# The half-reversal splitting equals the ground-state shift

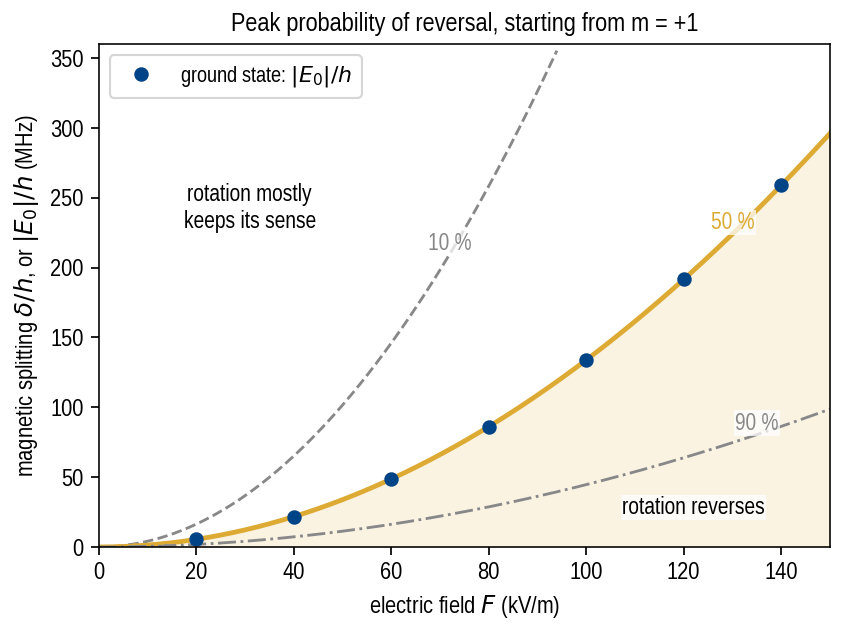

A rigid planar rotor with moment of inertia $I$ and dipole moment $\mu$ starts with angular momentum $+\hbar$ ($m=+1$). A magnetic field along the axis separates $m=\pm1$ by $\delta$. An electric field $F$ in the plane is then switched on suddenly. How large must $\delta$ be for the probability of finding $m=-1$ to peak at one half?

**Claim.** In weak fields, $\delta_{50}=|E_0|$, where $E_0$ is the energy of the ground state in the same electric field without the magnetic one, measured from its field-free value.

**Step 1: from probability to splitting.** Let $\Delta_1$ be the splitting that the electric field alone produces in the pair $m=\pm1$. For $\delta$ and $\mu F$ small against $B=\hbar^2/2I$, the pair is a two-state system with diagonal energies $\pm\delta/2$ and coupling $\Delta_1/2$, apart from a common shift. Its peak transfer probability is

$$P_{\max}=\frac{\Delta_1^2}{\Delta_1^2+\delta^2},$$

so $\delta_{50}=\Delta_1$.

**Step 2: from splitting to ground state.** Without the magnetic field, the Hamiltonian $-B\,d^2/d\varphi^2-\mu F\cos\varphi$ keeps even and odd functions of $\varphi$ apart. In the bases $1,\cos k\varphi$ and $\sin k\varphi$, the diagonal elements are $0,B,4B,\dots$ and $B,4B,\dots$; the field adds nothing to them. Cut both bases at the same $k$: the traces agree, and so do the sums of the levels. With $\Delta_k$ the even level minus the odd level of the pair $m=\pm k$,

$$E_0+\Delta_1+\Delta_2+\dots=0.$$

Since $\cos\varphi$ changes $m$ by one, joining $+k$ to $-k$ takes $2k$ steps, and $\Delta_k$ starts at order $F^{2k}$. Hence $\Delta_1=-E_0$ up to terms in $F^4$. ∎

**Test.** The figure uses numerically diagonalized levels for a model rotor with $B/h=8392$ MHz and $\mu=1.0\times10^{-29}$ C m. The contours take the two-state formula as given, so what is tested is step 2: the blue dots should fall on the yellow line. They do.

The last dot tests more than the leading order. Second-order perturbation theory gives $|E_0|=(\mu F)^2/2B$, which is 266 MHz (as a frequency) at 140 kV/m. Read the dot's height there: it falls short of this parabola by several MHz, and the yellow line has dropped with it. The sum rule explains why. Whatever $|E_0|$ loses, the splittings must lose in total, and the first term left over is $\Delta_2=(\mu F)^4/288B^3$, only 0.12 MHz at this field. The two quantities therefore stay together after each has left its quadratic law.